Appendix. Molecular terms from open-shell configurations

A.1 Premises and conventions

Two nuclei are clamped on the z axis. The electronic Hamiltonian H is non-relativistic and spin-free: it is the sum of the kinetic energies of the electrons, their attractions to the nuclei and their pair repulsions v = e²/(4πε₀r₁₂). Angular momenta are given in units of ħ. The eigenvalues of the total operators L_z, S_z and S² are written M, M_S and S(S+1).

Let R be the reflection y → −y of all electron positions. It reverses the azimuth φ and leaves the spins unchanged. For identical nuclei, let P be the inversion of all electron positions through the midpoint of the bond. Rotations about z and the operations R and P preserve the kinetic and potential energies, and H contains no spin. Hence H commutes with L_z, with R, with every component of the spin and, for identical nuclei, with P. The operators R and P commute with the spin and with each other, and P commutes with L_z. Since l_z = −i∂/∂φ for each electron,

R L_z = −L_z R,   R² = 1.   (A1)

The orbitals are orthonormal and have, in cylindrical coordinates (ρ, z, φ), the form

ψ_m = f(ρ, z) exp(imφ),   so that   l_z ψ_m = m ψ_m,   R ψ_m = ψ_(−m).   (A2)

The function f is real and is the same for m and −m, which fixes the phase convention. The orbitals that share one f form a shell, called σ, π or δ for λ = |m| = 0, 1 or 2. With the spin functions α (m_s = ½) and β (m_s = −½), a σ shell holds two spin orbitals and a π or δ shell holds four.

A configuration fixes the number of electrons in each shell. Its states are linear combinations of normalised Slater determinants, written by listing the occupied spin orbitals between vertical bars. A determinant changes sign when two entries are exchanged and vanishes when an entry is repeated, which expresses the Pauli principle. A shell of w spin orbitals holding k electrons therefore supplies w!/[k!(w − k)!] determinants, and the numbers for different shells multiply. Each determinant has M = Σm and M_S = Σm_s, summed over its entries.

The last premise is that H is replaced by its matrix within one configuration. The results below hold for clamped nuclei, a spin-free H and a single configuration; a spin–orbit operator is added in A.8.

A.2 Terms and the counting rules

The operators L_z, R, P and the spin components turn each spin orbital into a combination of spin orbitals of the same shell, so they map the space of a configuration into itself. That space therefore splits into spin multiplets of definite M. By (A1), R carries a multiplet with M into one with −M that has the same S and the same energy.

For Λ = |M| > 0 these two multiplets together form a term of 2(2S+1) states. If Ψ is a state with M = Λ, the combinations Ψ + RΨ and Ψ − RΨ have opposite reflection signs and equal energies, so the term carries no reflection label. For Λ = 0, R acts within the space M = 0 and can be diagonalised together with the spin. Its eigenvalue, +1 or −1 by (A1), labels a term of 2S+1 states. Terms are written Σ, Π, Δ, Φ, Γ for Λ = 0, 1, 2, 3, 4, with 2S+1 as a left superscript and the reflection sign of a Σ term as a right superscript.

Let N(M, M_S) be the number of determinants with given M and M_S. A multiplet of spin S has one state for each M_S from −S to S. For M_S ≥ 0, N(Λ, M_S) thus equals the number of terms of that Λ with S ≥ M_S. Subtracting two successive counts gives the number of terms with given Λ and S:

n(Λ, S) = N(Λ, S) − N(Λ, S+1).   (A3)

To divide the Σ terms between the two signs, let T(M_S) be the trace of R over the states with M = 0 and given M_S ≥ 0. In a basis of term states, each Σ⁺ term with S ≥ M_S contributes +1 to this trace and each such Σ⁻ term contributes −1. The numbers n₊ and n₋ of Σ⁺ and Σ⁻ terms of spin S therefore have the difference T(S) − T(S+1). Their sum is n(0, S), so

n₊(S) = ½[n(0, S) + T(S) − T(S+1)],
n₋(S) = ½[n(0, S) − T(S) + T(S+1)].   (A4)

A trace does not depend on the basis, so T can be evaluated with determinants. By (A2), R replaces every m by −m. If this leaves the set of occupied spin orbitals unchanged, the determinant contributes the sign of the permutation that restores the original order. Otherwise it is turned into a determinant orthogonal to itself and contributes zero.

A closed shell adds nothing to M or M_S. The spin ladder operators give zero on it, because any spin they reverse produces a repeated entry. Reflection leaves a closed σ shell unchanged, and in a closed π or δ shell it makes two exchanges, one for each spin, with total sign (−1)² = +1. Closed shells therefore affect neither N nor T and are omitted from the determinants below.

A.3 Two equivalent electrons: π² and δ²

Write ψ₊ and ψ₋ for the orbitals with m = λ and m = −λ, where λ > 0. Two electrons in four spin orbitals give six determinants:

D₁ = |ψ₊α ψ₊β|,   M = 2λ,   M_S = 0
D₂ = |ψ₋α ψ₋β|,   M = −2λ,   M_S = 0
D₃ = |ψ₊α ψ₋α|,   M = 0,   M_S = 1
D₄ = |ψ₊α ψ₋β|,   M = 0,   M_S = 0
D₅ = |ψ₊β ψ₋α|,   M = 0,   M_S = 0
D₆ = |ψ₊β ψ₋β|,   M = 0,   M_S = −1

The counts are N(2λ, 0) = 1, N(2λ, 1) = 0, N(0, 1) = 1 and N(0, 0) = 2. By (A3) there are one singlet with Λ = 2λ, one Σ triplet and one Σ singlet. Reflection, followed by one exchange of entries, gives

R D₃ = |ψ₋α ψ₊α| = −D₃,
R D₄ = |ψ₋α ψ₊β| = −D₅,
R D₅ = |ψ₋β ψ₊α| = −D₄.   (A5)

Hence T(1) = −1 and T(0) = 0, while T(2) = 0 because no determinant has M_S = 2. Equation (A4) gives n₋(1) = 1 and n₊(0) = 1: the triplet is Σ⁻ and the singlet is Σ⁺.

The states themselves follow by lowering the spin. Since S₋D₃ = D₄ + D₅, the triplet state with M_S = 0 is (D₄ + D₅)/√2, and the singlet is the orthogonal combination (D₄ − D₅)/√2. By (A5) the first changes sign under R and the second does not.

The value of λ enters through Λ = 2λ alone. Thus π² gives ³Σ⁻, ¹Δ and ¹Σ⁺, and δ² gives ³Σ⁻, ¹Γ and ¹Σ⁺.

A.4 Three equivalent electrons: π³

Each of the four determinants of π³ is specified by the one spin orbital (m, m_s) missing from the closed shell. The closed shell has M = M_S = 0, so the determinant has M = −m = ±1 and M_S = −m_s = ±½, each combination occurring once. Then N(1, ½) = 1 and N(1, 3/2) = 0, and (A3) gives the single term ²Π.

A.5 Two open shells

(a) ππ′. The prime marks a second, different π shell. No entry can be repeated across the two shells, so all 4 × 4 = 16 determinants are allowed. The value M = 2 arises in one way, from (m, m′) = (1, 1), and M = 0 in two ways, from (1, −1) and (−1, 1). The value M_S = 1 arises in one way and M_S = 0 in two. Therefore

N(2, 1) = 1,   N(2, 0) = 2,   N(0, 1) = 2,   N(0, 0) = 4.

By (A3) there are one ³Δ term, one ¹Δ term, two Σ triplets and two Σ singlets. Reflection exchanges (1, −1) with (−1, 1), and these are different occupations because the shells differ. Every T is zero, and (A4) gives one Σ⁺ and one Σ⁻ term for each spin.

(b) π³π′. By A.4, the four determinants of π³ carry the same pairs (M, M_S) as those of a single π electron, so the counts N equal those of (a). Reflection reverses the non-zero M of the π³ shell and thus changes the occupied set of every determinant. Every T is again zero, and the terms are those of ππ′.

(c) σπ². Placing σα or σβ in front of the entries of D₁ to D₆, with λ = 1, gives 12 determinants, written |σα D₁| and so on. For M = 2 the largest spin projection is that of |σα D₁|, so N(2, ½) = 1 yields one ²Δ term. For M = 0, the determinant |σα D₃| has M_S = 3/2, and the three determinants |σβ D₃|, |σα D₄| and |σα D₅| have M_S = ½. By (A3) there are one Σ quartet and two Σ doublets.

The σ orbital is unchanged by R, so (A5) applies as it stands. Each determinant containing D₃ contributes −1 to its trace, and those containing D₄ and D₅ contribute zero. Hence T(3/2) = −1 and T(½) = −1. For the quartet, T(3/2) − T(5/2) = −1, which makes it Σ⁻. For the doublets, T(½) − T(3/2) = 0, so one is Σ⁺ and the other Σ⁻.

(d) σδ. The 2 × 4 = 8 determinants all have M = ±2. From N(2, 1) = 1 and N(2, 0) = 2, (A3) gives ³Δ and ¹Δ.

A.6 Collected terms and parity

In the following list the sum of the term degeneracies, taken in the order of the terms, equals the number of determinants.

π²:   ³Σ⁻, ¹Δ, ¹Σ⁺   (3 + 2 + 1 = 6)
δ²:   ³Σ⁻, ¹Γ, ¹Σ⁺   (3 + 2 + 1 = 6)
π³:   ²Π   (4)
ππ′ and π³π′:   ³Σ⁺, ³Σ⁻, ³Δ, ¹Σ⁺, ¹Σ⁻, ¹Δ   (3 + 3 + 6 + 1 + 1 + 2 = 16)
σπ²:   ⁴Σ⁻, ²Σ⁻, ²Σ⁺, ²Δ   (4 + 2 + 2 + 4 = 12)
σδ:   ³Δ, ¹Δ   (6 + 2 = 8)

No symbol occurs twice in any of these configurations, and H does not connect states of different M, S, M_S or reflection sign. The states of each listed term are therefore eigenstates of H within the configuration, with one common energy.

For identical nuclei, each shell is taken to have a definite parity p = +1 (g) or p = −1 (u). The parity is the same for m and −m because P commutes with R. Inversion multiplies each entry of a determinant D by its parity, and a determinant is linear in each entry. With k_j electrons in shell j,

P D = p₁^k₁ p₂^k₂ ⋯ D.   (A6)

The factor is common to all determinants of the configuration, and hence to all its terms. They are u when the number of electrons in u orbitals is odd and g when it is even. Thus π_g² and π_u² both give ³Σ_g⁻, ¹Δ_g and ¹Σ_g⁺, the configuration π_u³ gives ²Π_u, and all six terms of π_u³π_g are u. For nuclei of different charge, P does not commute with H and the label is absent.

A.7 Energies of the σδ terms

Let δ₊ be the δ orbital with m = 2. The four determinants with M = 2 are

X₁ = |σα δ₊α|,   X₂ = |σα δ₊β|,   X₃ = |σβ δ₊α|,   X₄ = |σβ δ₊β|.

With the overlap density η = σδ₊, the Coulomb and exchange integrals are

J = ∫∫ |σ(1)|² v |δ₊(2)|² d³r₁ d³r₂,   K = ∫∫ η(1) v η*(2) d³r₁ d³r₂.   (A7)

Let E₀ collect the one-electron energies and all repulsions that involve closed shells. It is the same for the four determinants, because they have the same spatial orbitals and the closed shells contain both spins equally. The Slater–Condon rules for orthonormal orbitals give the diagonal elements E₀ + J − K for X₁ and X₄, and E₀ + J for X₂ and X₃. Between X₂ and X₃ the direct integral vanishes by spin orthogonality, and the exchange integral contributes −K.

The triplet consists of X₁, (X₂ + X₃)/√2 and X₄, and the singlet is (X₂ − X₃)/√2. Their energies are

E(³Δ) = E₀ + J − K,   E(¹Δ) = E₀ + J + K.   (A8)

The Fourier transform of the Coulomb kernel is positive, and K is the integral of that transform times the squared modulus of the transform of η. Hence K is positive for any non-zero η, and the triplet lies below the singlet by twice the exchange integral K.

A.8 Numerical illustration: a σδ model of TiO

The model assumes closed shells plus one σ and one δ electron. Both open orbitals are assumed to be centred on titanium and orthogonal to the closed shells. The nuclei differ, so the terms are ³Δ and ¹Δ without a parity label.

With r in units of the Bohr radius a₀, take nodeless 4s and 3d Slater orbitals, σ = u_s(r)Y₀₀/r and δ₊ = u_d(r)Y₂₂/r. The spherical harmonics Y are normalised, and the normalised radial functions are

u_s = C_s r⁴ exp(−ar),   C_s² = (2a)⁹/8!,
u_d = C_d r³ exp(−br),   C_d² = (2b)⁷/6!.

In the multipole expansion of 1/r₁₂, the term of rank k and projection q is [4π/(2k+1)] (r_min^k/r_max^(k+1)) Y_kq*(1) Y_kq(2), where r_min and r_max are the smaller and the larger of r₁ and r₂. The angular part of η is Y₂₂/√(4π), so orthonormality selects k = q = 2 and leaves the factor (4π/5)/(4π) = 1/5. With the hartree E_h = e²/(4πε₀a₀), (A7) becomes

K = (E_h/5) C_s² C_d² ∫∫ (r₁r₂)⁷ exp[−(a + b)(r₁ + r₂)] (r_min²/r_max³) dr₁ dr₂.

The two orderings of r₁ and r₂ contribute equally. Taking r₂ as the larger, doubling, and substituting t₁ = (a + b)r₁ and t₂ = (a + b)r₂ gives

K = (2/5) E_h C_s² C_d² Q/(a + b)¹⁵,   (A9)

where Q is the integral of t₁⁹ t₂⁴ exp(−t₁ − t₂) over 0 ≤ t₁ ≤ t₂. The integral over t₂ equals 4! exp(−t₁) Σ_j t₁^j/j!, with j running from 0 to 4. Integrating term by term over t₁ then gives

Q = 4! Σ_j (9 + j)!/[j! 2^(10+j)] = 7.8193 × 10⁵.

The assumed exponents a = 1.2 and b = 2.4 yield K = 205.7 meV. By (A8), the ¹Δ term of the model lies 411.3 meV above the ³Δ term.

Now add to H the spin–orbit operator ζ Σ l·s, summed over the open-shell electrons, with l taken about the titanium nucleus and an assumed constant ζ = 12 meV. In l·s = l_z s_z + ½(l₊s₋ + l₋s₊), the ladder operators change m by one. The open orbitals have m = 0 and ±2, so the ladder part has no matrix element within the configuration. The remaining part, ζ m m_s for the δ electron, equals +ζ for X₁ and X₃ and −ζ for X₂ and X₄.

The levels are labelled by Ω = |M + M_S|, and energies are counted from E(³Δ) of (A8). The state X₄ has Ω = 1 and energy −ζ, and X₁ has Ω = 3 and energy +ζ. The triplet and singlet states with Ω = 2 have diagonal elements equal to zero and to twice K, respectively, and are coupled by ½(−ζ − ζ) = −ζ. Their secular equation is E² − 2EK − ζ² = 0, with roots

E = K ± √(K² + ζ²).   (A10)

The lower root has triplet and singlet amplitudes cos θ and sin θ, where tan 2θ = ζ/K and θ lies between 0 and π/4. Its singlet weight is sin²θ = 8.5 × 10⁻⁴. Reversing every m and m_s leaves all these matrix elements unchanged, so the states with M = −2 repeat the same energies and each level is doubly degenerate.

The eight states of the model thus form four levels. Labelled by their dominant term, with Ω as a subscript, and measured from the lowest, they lie at

³Δ₁:   0
³Δ₂:   ζ + K − √(K² + ζ²) = 11.65 meV
³Δ₃:   2ζ = 24.00 meV
¹Δ₂:   ζ + K + √(K² + ζ²) = 423.7 meV

The coupling to ¹Δ₂ lowers ³Δ₂ by 0.35 meV, so the two intervals of the model triplet are 11.65 meV and 12.35 meV.

The ³Δ₂ level rises with K and flattens towards ζ, half the energy of ³Δ₃, as the plot of the three upper levels against K shows, with energies measured from ³Δ₁ and ζ held at 12 meV. For K ≪ ζ the levels instead form two pairs separated by 2ζ, with ³Δ₂ close to ³Δ₁ and ¹Δ₂ close to ³Δ₃. The model value K = 205.7 meV lies well beyond the crossover at K ≈ ζ, where the triplet is almost evenly spaced and the singlet lies far above it.

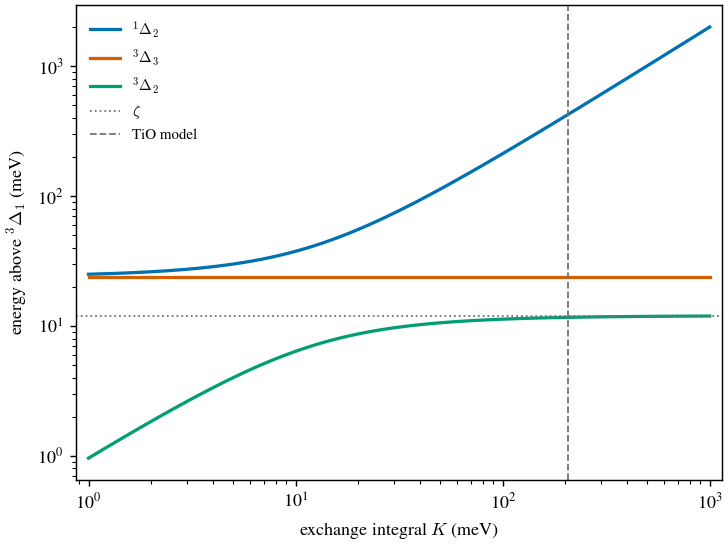

